Quarter-power ripening of caps exchanging atoms over the substrate

Three-dimensional islands of fixed total volume that exchange atoms by diffusion over the substrate coarsen so that the fourth power of their mean radius grows linearly in time, apart from a slowly varying logarithm. Their number per area then tends to a t^(−3/4) decay. The derivation below gives the exponent, the coefficient and the logarithm.

1. Premises and conventions

R is the radius of curvature of a cap, θ its contact angle measured through the island, and a = R sin θ the radius of its contact line. N is the number of caps per area. Ω is the atomic volume, γ the surface energy of the island, k the Boltzmann constant and T the temperature.

(a) Every cap is part of a sphere, with the same θ, and is in internal equilibrium. γ is isotropic and Young's equation holds.
(b) Atoms pass between caps by diffusion over the substrate, with diffusivity D. Attachment at the contact line is fast, so the adatom density there is the equilibrium density of that cap.
(c) Adatoms are dilute and do not interact. Their density n is steady around each cap. Deposition, desorption, nucleation, cap motion and merging are absent.
(d) Each cap sits in a cell of radius L = 1/√(πN), at whose rim the density has a common value n̄. In the logarithm ln(L/a), a is replaced by one value for all caps, defined in section 3.
(e) The total volume of the caps is fixed.
(f) The dependence of the equilibrium density on 1/R is kept to first order.
(g) The size distribution has reached a self-similar form with a smooth upper edge, as made precise in sections 4 and 5.

2. Volume, energy and equilibrium density of a cap

Put the centre of the sphere at z = 0. The substrate is then the plane z = R cos θ, and the cap volume is

V = ∫ π(R² − z²) dz, from z = R cos θ to R
  = (4π/3) f R³, with f = (2 + cos θ)(1 − cos θ)²/4.

The free surface has area 2πR²(1 − cos θ). The contact disc has area πR² sin²θ. By Young's equation, replacing bare substrate by interface changes the energy per area by −γ cos θ. Hence

E = γ[2πR²(1 − cos θ) − πR² sin²θ cos θ] = 4πf γR².

The chemical potential of an atom in the cap, relative to a flat surface, is

μ = Ω (dE/dR)/(dV/dR) = 2γΩ/R.

The contact angle has dropped out. Dilute adatoms have chemical potential kT ln(n/n∞) on the same scale, where n∞ is their density in equilibrium with a flat surface of the island material. Equating the two potentials and keeping the first order gives

n(R) = n∞ exp(ℓ/R) ≈ n∞(1 + ℓ/R), with ℓ = 2γΩ/(kT).

3. Growth rate of one cap

Steady diffusion around a circular contact line obeys d(r dn/dr)/dr = 0 for a < r < L. With n = n(R) at r = a and n = n̄ at r = L,

n(r) = n(R) + [n̄ − n(R)] ln(r/a)/ln(L/a).

The number of atoms entering the cap per time is the inward flux times the circumference:

J = 2πr D dn/dr = 2πD[n̄ − n(R)]/ln(L/a).

This is independent of r, as a steady state requires. Define the critical radius Rc by n̄ = n∞(1 + ℓ/Rc). A cap of radius Rc neither grows nor shrinks. By premise (d), the logarithm is evaluated for that cap:

Λ = ln[L/(Rc sin θ)].

Volume balance, 4πf R² dR/dt = ΩJ, now gives

dR/dt = (b/Λ)(1/R³)(R/Rc − 1), with b = D n∞ γΩ²/(f kT).

Caps above Rc grow and caps below it shrink. Since R² dR/dt is proportional to 1/Rc − 1/R, fixed total volume means that this difference sums to zero over all caps:

1/Rc = ⟨1/R⟩.

The critical radius is therefore the harmonic mean of the cap radii.

4. Self-similar coarsening

Let u = R/Rc. Let G(R,t) be the number of caps per area larger than R. Self-similarity means

G(R,t) = N(t) S(u), with S(0) = 1,

where S does not increase with u. The total volume per area is

(4π/3) f N Rc³ ∫ 3u² S du, from u = 0 to ∞.

The integral is a constant, so fixed volume requires N ∝ Rc⁻³.

Now follow one cap. Its growth rate depends on R and t alone, so two caps never exchange their order in size. Caps disappear only at R = 0. The number of caps larger than the followed one is thus constant:

d[Rc⁻³ S(u)]/dt = 0 along the path of a cap.

The growth rate of section 3 gives, along this path,

du/dt = [b/(ΛRc⁴)] g(u), with g(u) = (u − 1)/u³ − νu and ν = (Λ/b) Rc³ dRc/dt.

Because (dRc/dt)/Rc = νb/(ΛRc⁴), the conservation statement becomes

g(u) dS/du = 3νS.

Solved for ν, this equation expresses ν through u alone, while ν by definition depends on t alone. Hence ν is a constant. It is positive, because ripening removes caps and N ∝ Rc⁻³ then makes Rc grow. The definition of ν is now a growth law:

Rc³ dRc/dt = νb/Λ.

The fourth power is already visible: d(Rc⁴)/dt = 4νb/Λ.

5. The value of ν

Write g = u[(u − 1)/u⁴ − ν]. The function (u − 1)/u⁴ has its maximum where u⁴ = 4u³(u − 1), that is at u = 4/3, and its value there is 27/256. Three cases follow.

ν > 27/256. Then g < 0 for every u. At large u, g approaches −νu, so d ln S/du approaches −3/u and S falls as u⁻³. The volume integral ∫ 3u² S du diverges logarithmically. Finite volume excludes this case.

ν < 27/256. Then g has two simple zeros u₁ < u₂ and is positive between them. There dS/du ≤ 0 and g dS/du = 3νS ≥ 0 together force S = 0. The distribution ends at u₁, where S vanishes as the power (u₁ − u)^κ with κ = 3ν/g′(u₁).

ν = 27/256. The two zeros merge at u = 4/3, and the distribution ends there. The explicit S below vanishes at this edge faster than any power.

Premise (g) asks that S and all its derivatives vanish at the upper edge. This is the Lifshitz–Slyozov–Wagner choice, and it selects ν = 27/256. A power-law edge would change ν and the shape of S, but not the form Rc³ dRc/dt = νb/Λ.

For the selected ν put y = 3u/4, so that 0 ≤ y < 1. Then

νu⁴ − u + 1 = (1/3)(1 − y)²(y² + 2y + 3),

and the equation for S reads

d ln S/dy = −3y³/[(1 − y)²(y² + 2y + 3)].

The partial fractions are

y³/[(1 − y)²(y² + 2y + 3)] = −7/[18(1 − y)] + 1/[6(1 − y)²] + (11y + 12)/[18(y² + 2y + 3)].

Integration from y = 0, where S = 1, gives

S = (1 − y)^(−7/6) · [(y² + 2y + 3)/3]^(−11/12) · exp{−y/[2(1 − y)]} · exp{−[arctan((y + 1)/√2) − arctan(1/√2)]/(6√2)}.

The first exponential makes S vanish faster than any power at y = 1. The mean scaled radius is

m = ⟨u⟩ = ∫ S du = (4/3) ∫ S dy, from y = 0 to 1,
m = 1.0338.

The same distribution satisfies ⟨1/u⟩ = 1, in agreement with the volume balance of section 3. The mean radius is R̄ = mRc, which lies slightly above the critical radius.

6. The logarithm and the final law

From L = 1/√(πN) and N ∝ Rc⁻³, the cell radius grows as Rc^(3/2). The ratio L/(Rc sin θ) therefore grows as Rc^(1/2), and

Λ = Λ₀ + (1/2) ln(Rc/Rc₀),

where the subscript 0 marks t = 0. Insert this in Rc³ dRc/dt = νb/Λ and separate the variables:

∫ R³[Λ₀ + (1/2) ln(R/Rc₀)] dR = νb t, from R = Rc₀ to Rc.

Integration by parts of the logarithmic term gives

Rc⁴(Λ − 1/8) − Rc₀⁴(Λ₀ − 1/8) = (27/64) b t.

Multiplication by m⁴ turns this into the law for the mean radius:

R̄⁴(Λ − 1/8) − R̄₀⁴(Λ₀ − 1/8) = (27/64) m⁴ b t.

Equivalently, d(R̄⁴)/dt = K with K = (27/64) m⁴ b/Λ. If Λ is held constant,

R̄⁴ − R̄₀⁴ = K t.

With the drifting logarithm the same form holds when K is replaced by its time average.

The cap density follows from fixed volume:

N = N₀ (R̄₀/R̄)³.

Its local exponent is p = −d ln N/d ln t = 3 d ln Rc/d ln t. The growth law and its integral give

p = (3/4)[1 − 1/(8Λ) − (Rc₀/Rc)⁴(Λ₀ − 1/8)/Λ].

As Rc grows without bound, so does Λ, and both subtracted terms vanish. Thus p → 3/4, which is the t^(−3/4) law. At finite time and for Λ₀ > 1/8, p is smaller than 3/4.

7. Illustration: a model of Ag islands on TiO₂

The substrate is a rutile (110) face. Its surface cell has sides c and √2 a_T, where a_T and c are the tetragonal lattice constants. The compiled values at 295 K are a_T = 4.59308 Å and c = 2.95889 Å (Burdett 1987). The model assumes one adatom site per cell and uses these lattice constants at the anneal temperature as well. The site density is

n_s = 1/(√2 a_T c) = 5.20 nm⁻².

The remaining material parameters are assumed:

γ = 1.2 J/m²
Ω = 0.017 nm³
θ = 120°
D = 10⁻⁵ cm²/s
energy to bring an atom from the island material to a substrate site: ε = 0.7 eV

Vibrational factors are set to one, so n∞ = n_s exp[−ε/(kT)].

The conditions are T = 700 K, an anneal of t = 36000 s, and a starting distribution of the self-similar form with Rc₀ = 30 nm and N₀ = 2 × 10⁹ cm⁻².

Step 1, coefficients. The flat-surface adatom density is n∞ = 4.75 × 10⁻⁵ nm⁻², the shape factor is f = 0.844, and b = 2020 nm⁴/s.

Step 2, logarithm. The cell radius is L₀ = 126 nm, which exceeds the largest cap radius, 4Rc₀/3. It gives Λ₀ = 1.58.

Step 3, growth. With X = Rc/Rc₀, the integrated law reads

X⁴[Λ₀ − 1/8 + (1/2) ln X] − (Λ₀ − 1/8) = (27/64) b t/Rc₀⁴ = 37.9.

Its root is X = 2.15.

Step 4, results.

Mean radius: from 31.0 nm to 66.7 nm
Cap density: from 2 × 10⁹ cm⁻² to 2.01 × 10⁸ cm⁻²
Logarithm Λ: from 1.58 to 1.96
Rate K: from 616 nm⁴/s to 496 nm⁴/s
Time average of K: 524 nm⁴/s
Local density exponent p at the end: 0.676

Holding Λ at its starting value would give a final mean radius of 69.3 nm. The growth of the logarithm thus slows the coarsening.

The anneal time t is varied in the plot of the local density exponent p, with T = 700 K, Rc₀ = 30 nm, N₀ = 2 × 10⁹ cm⁻² and the material parameters held fixed. Both curves rise from nearly the same values at short times, but the one with Λ held at Λ₀ soon comes close to 3/4. With the drifting logarithm, p remains visibly below this limit even long after the end of the anneal.

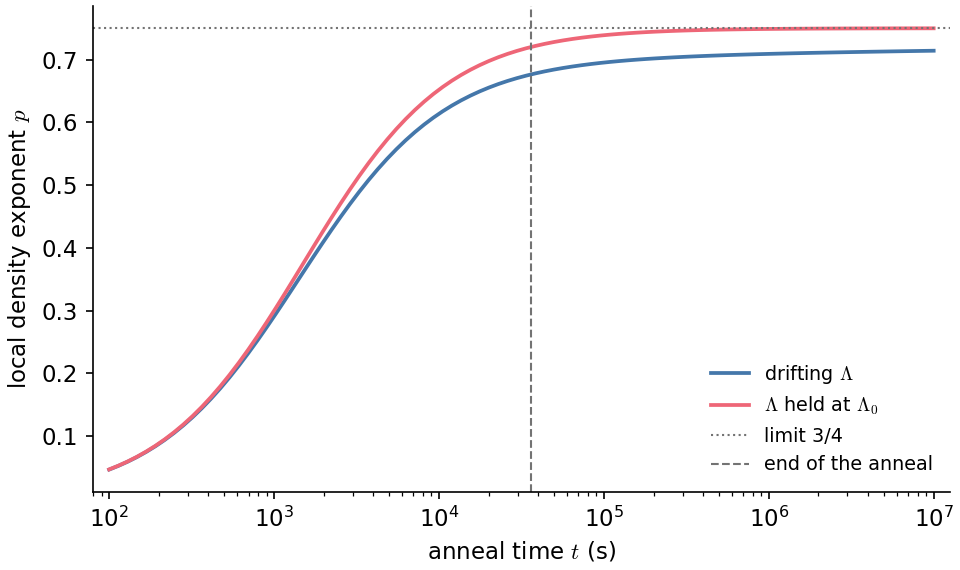

The first-order premise (f) can be compared with these numbers. The length ℓ is 4.22 nm, so ℓ/Rc falls from 0.141 to 0.0654 during the anneal. At the start, the fraction of caps with R < ℓ is 1 − S(ℓ/Rc₀) = 3.5 × 10⁻⁵, with S taken at u = ℓ/Rc₀.

These radii, densities and rates belong to the model with its assumed parameters. Within it, the mean radius follows the quarter-power law with a drifting logarithm, while the density exponent is still below its limit of 3/4.